## Appendix: Thickness loss and stress of a resist cured on a rigid wafer

A blanket resist film that loses solvent while bonded to a rigid wafer keeps its area, so any change in its volume appears as a change in thickness. How much stress the loss leaves behind depends on whether the film was fluid or elastic when the solvent left.

### Premises and conventions

The system is a model of a hard-baked novolac film with late solvent loss. The bake temperature is constant, so thermal strain does not enter, and all stresses refer to that temperature. The film is wide compared with its thickness, its composition is uniform through the thickness, and the region considered lies far from the edges. The $x$ and $y$ axes lie in the wafer plane and $z$ is normal to it. Extension and tension are positive, while losses are quoted as positive fractions. Ambient pressure is the zero of stress, so the free surface gives $\sigma_z=0$.

The bake has two stages, separated by a sharp onset of elasticity:

1. **Fluid stage.** The film loses a fraction $d_1$ of its initial volume. Flow relaxes its stress to zero before the onset.
2. **Elastic stage.** The film is isotropic and linearly elastic, with constant Young's modulus $E>0$ and Poisson's ratio $0\le\nu<1/2$. If it were free, it would lose a further small fraction $d_2$ of its volume at the onset, equally in all directions.

The corresponding total free volume loss, relative to the initial volume, is

$$d_t=1-(1-d_1)(1-d_2)=d_1+d_2-d_1d_2. \tag{1}$$

The initial thickness is $h_0=$ 1000 nm. The assumed parameters are $E=$ 3 GPa, $\nu=$ 0.35, $d_1=$ 6 % and $d_2=$ 2 %. Equation (1) then gives $d_t=$ 7.88 %. The numerical results below belong to this model film.

### A wrong attempt

**The derivation in this section is wrong.** Its results carry the subscript w.

The attempt treats the entire bake as one elastic shrinkage. A free film with small isotropic volume loss $d_t$ would shorten by $d_t/3$ along each axis. The wafer holds the in-plane lengths fixed, so the attempt sets the in-plane elastic strain to

$$\varepsilon_{\mathrm w}=\frac{d_t}{3}. \tag{2}$$

For equal in-plane stresses and $\sigma_z=0$, Hooke's law gives $\varepsilon_{\mathrm w}=(1-\nu)\sigma_{\mathrm w}/E$. Hence

$$\sigma_{\mathrm w}=\frac{E\,d_t}{3(1-\nu)}. \tag{3}$$

The Poisson contraction along $z$ is $2\nu\sigma_{\mathrm w}/E$. Adding it to the free contraction $d_t/3$ gives the relative thickness loss

$$L_{\mathrm w}=\frac{d_t}{3}+\frac{2\nu d_t}{3(1-\nu)}=f\,d_t,\qquad f=\frac{1+\nu}{3(1-\nu)}. \tag{4}$$

For the model film, this wrong attempt yields a stress of 121 MPa, a thickness loss of 5.46 % and a final thickness of 945 nm.

### The symptom

The thickness at the onset of elasticity follows from volume and area alone. The film has then lost the fraction $d_1$ of its volume at fixed area, so its thickness is

$$h_1=h_0(1-d_1), \tag{5}$$

which is 940 nm. The wrong attempt predicts a larger thickness at the end of the bake. The film would therefore have to thicken during the late solvent loss. Yet equation (4), applied to the late loss by itself, predicts thinning by the positive fraction $f d_2$. The attempt contradicts itself.

This thickness symptom appears when $f d_t<d_1$, or equivalently when

$$f d_2(1-d_1)<(1-f)d_1. \tag{6}$$

A second symptom needs no such inequality. Let the late loss vanish, $d_2=0$, while $d_1$ stays positive. The film then reaches the onset without stress and shrinks no further, so its final stress must be zero. Equation (3) instead returns $E d_1/[3(1-\nu)]$, or 92.3 MPa with the model parameters.

### The faulty line

The error is in equation (2). It measures elastic strain from the shape that the initial film would have reached by free isotropic shrinkage over the whole bake. Flow in the fluid stage has replaced that shape by another stress-free shape.

The replacement can be followed as two successive changes of length. Free shrinkage in the fluid stage would multiply every length by

$$s=(1-d_1)^{1/3}. \tag{7}$$

To remain attached to the wafer, the fluid must restore its in-plane lengths. Flow therefore stretches it by $1/s$ along $x$ and $y$. This flow conserves volume, so it multiplies the thickness by $s^2$. The combined factors along $x$, $y$ and $z$ are

$$\left(s\,\frac1s,\; s\,\frac1s,\; s\,s^2\right)=(1,\,1,\,1-d_1). \tag{8}$$

The in-plane stretch by $1/s$ is a permanent change of shape and stores no elastic strain once the stress has relaxed. At the onset, the stress-free film already has the lateral size of its bonded area. The early loss therefore contributes $d_1$ to the thickness loss and nothing to the final stress.

### The mended derivation

The reference shape for elasticity is the film at the onset, with thickness $h_1$. From there, the free volume loss is $d_2$. Each free length would be multiplied by $(1-d_2)^{1/3}$, which to first order is $1-d_2/3$. The free strain is thus $-d_2/3$ along each axis.

Bonding makes the total in-plane strain zero. Since total strain is the sum of free and elastic strain, the in-plane elastic strain is

$$\varepsilon=\frac{d_2}{3}. \tag{9}$$

This line replaces equation (2). With $\sigma_x=\sigma_y=\sigma$ and $\sigma_z=0$, Hooke's law reads

$$\varepsilon=\frac{1-\nu}{E}\,\sigma,\qquad \varepsilon_z^{\mathrm{el}}=-\frac{2\nu}{E}\,\sigma. \tag{10}$$

The first relation gives the tensile stress

$$\boxed{\sigma=\frac{E\,d_2}{3(1-\nu)}} \tag{11}$$

and the second gives the elastic strain along the normal,

$$\varepsilon_z^{\mathrm{el}}=-\frac{2\nu}{1-\nu}\,\frac{d_2}{3}. \tag{12}$$

Adding the free strain gives the total normal strain in the elastic stage:

$$\varepsilon_z=-\frac{d_2}{3}-\frac{2\nu}{1-\nu}\,\frac{d_2}{3}
=-\frac{1+\nu}{3(1-\nu)}\,d_2=-f d_2. \tag{13}$$

The elastic stage multiplies the thickness by $1-f d_2$, and the fluid stage has already multiplied it by $1-d_1$. The final thickness and the total relative loss are therefore

$$\boxed{h=h_0(1-d_1)(1-f d_2),\qquad L=1-(1-d_1)(1-f d_2)}. \tag{14}$$

The fluid factor follows from volume and area without a small-strain approximation. The elastic factor is of first order in $d_2$.

**Energy check.** Equation (12) also follows from the elastic energy density. For in-plane elastic strain $\varepsilon$ and normal elastic strain $\zeta$, this density is

$$w=\frac{E}{2(1+\nu)}\left[2\varepsilon^2+\zeta^2+\frac{\nu}{1-2\nu}(2\varepsilon+\zeta)^2\right]. \tag{15}$$

The wafer fixes $\varepsilon$, while the free surface lets $\zeta$ adjust. Setting $\partial w/\partial\zeta=0$ gives

$$\zeta+\frac{\nu}{1-2\nu}(2\varepsilon+\zeta)=0
\quad\Longrightarrow\quad
\zeta=-\frac{2\nu}{1-\nu}\,\varepsilon, \tag{16}$$

which is equation (12) when $\varepsilon=d_2/3$.

**Two limits.** If the film is elastic throughout, $d_1=0$ and $d_2=d$. The thickness loss is then $d(1+\nu)/[3(1-\nu)]$ and the stress is $Ed/[3(1-\nu)]$. The part of the free volume loss that does not appear as thickness loss is

$$(1-f)d=\frac{2(1-2\nu)}{3(1-\nu)}\,d. \tag{17}$$

It vanishes as $\nu$ approaches $1/2$, so thickness then carries the whole volume loss. The stress does not vanish in this limit: at fixed $E$ it approaches $2Ed/3$.

If the film is fluid throughout the loss, $d_2=0$. Equations (11) and (14) then give $\sigma=0$ and $L=d_1$, which removes the second symptom.

### Size of the error

Subtracting the mended stress from the wrong one, with $d_t-d_2=d_1(1-d_2)$, gives

$$\sigma_{\mathrm w}-\sigma=\frac{E\,d_1(1-d_2)}{3(1-\nu)},\qquad
\frac{\sigma_{\mathrm w}}{\sigma}=\frac{d_t}{d_2}. \tag{18}$$

For the thickness loss, expanding equation (14) gives $L=d_1+f d_2(1-d_1)$, while equation (4) gives $L_{\mathrm w}=f d_1+f d_2(1-d_1)$. The late terms cancel in the difference:

$$L-L_{\mathrm w}=(1-f)d_1=\frac{2(1-2\nu)}{3(1-\nu)}\,d_1. \tag{19}$$

The slip thus overstates the stress and understates the thickness loss. The model film gives the following values.

| Quantity | Wrong attempt | Mended result | Wrong minus mended |
|---|---:|---:|---:|
| In-plane stress (MPa) | 121 | 30.8 | 90.5 |
| Relative thickness loss (%) | 5.46 | 7.30 | −1.85 |
| Final thickness (nm) | 945 | 927 | 18.5 |

The wrong stress is 3.94 times the mended stress. The mended final thickness lies below the onset thickness of 940 nm, so the late loss now thins the film and the first symptom is gone.

The two errors respond differently to Poisson's ratio. As $\nu$ approaches $1/2$, equation (19) goes to zero, whereas the stress ratio in equation (18) does not depend on $\nu$. Agreement in thickness near that limit therefore cannot validate the stress.

The wrong and mended final thicknesses draw together as $\nu$ rises and meet at $\nu=1/2$, here plotted for $h_0=$ 1000 nm, $d_1=$ 6 % and $d_2=$ 2 %. The mended thickness stays below the onset thickness $h_1$ throughout, whereas the wrong one falls below it only above $\nu=$ 0.39. Beyond that crossing the thickness symptom is absent, although the wrong attempt still overstates the thickness until the curves meet.

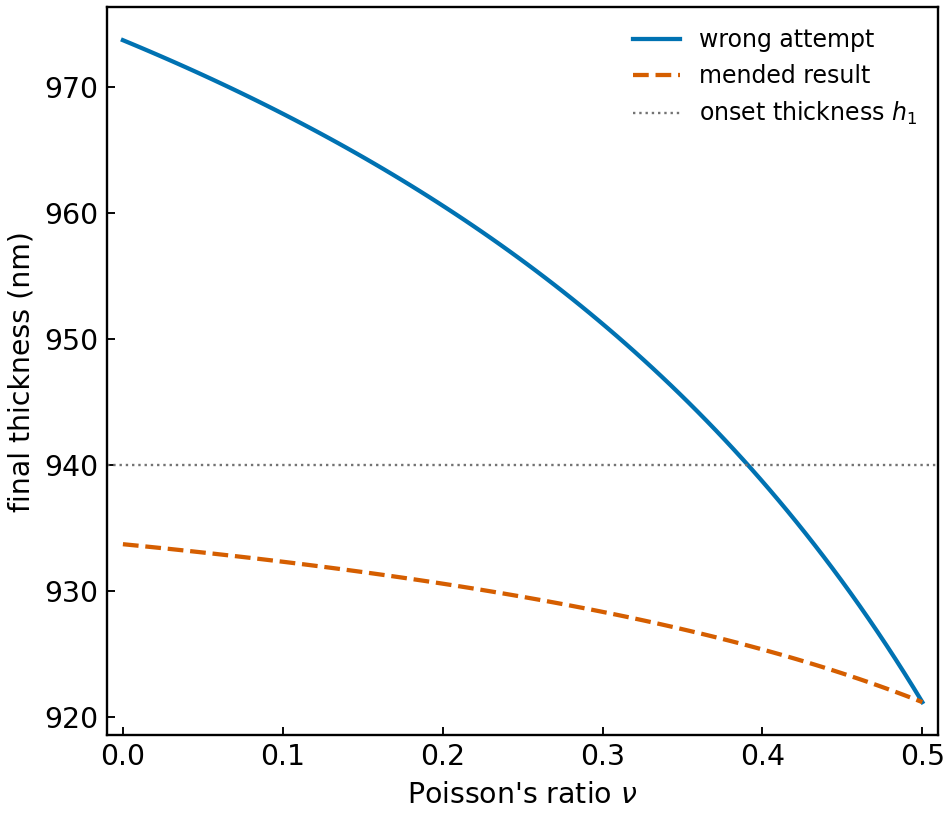

### Separating the two losses

Stress and thickness together reveal the early loss. For a film that is elastic throughout, equations (3) and (4) give a ratio independent of the amount lost:

$$\frac{\sigma_{\mathrm w}}{L_{\mathrm w}}=\frac{E}{1+\nu}. \tag{20}$$

In the two-stage film, $L-f d_2=d_1(1-f d_2)$ is positive whenever $d_1>0$. Consequently $\sigma/L$ lies below $E/(1+\nu)$. In the model it is 0.421 GPa, against 2.22 GPa from equation (20).

When $E$, $\nu$, $\sigma$ and $h/h_0$ are known, equations (11) and (14) can be inverted in turn:

$$d_2=\frac{3(1-\nu)\sigma}{E},\qquad
d_1=1-\frac{h/h_0}{1-f d_2}. \tag{21}$$

The stress fixes the late loss, and the thickness then fixes the early loss.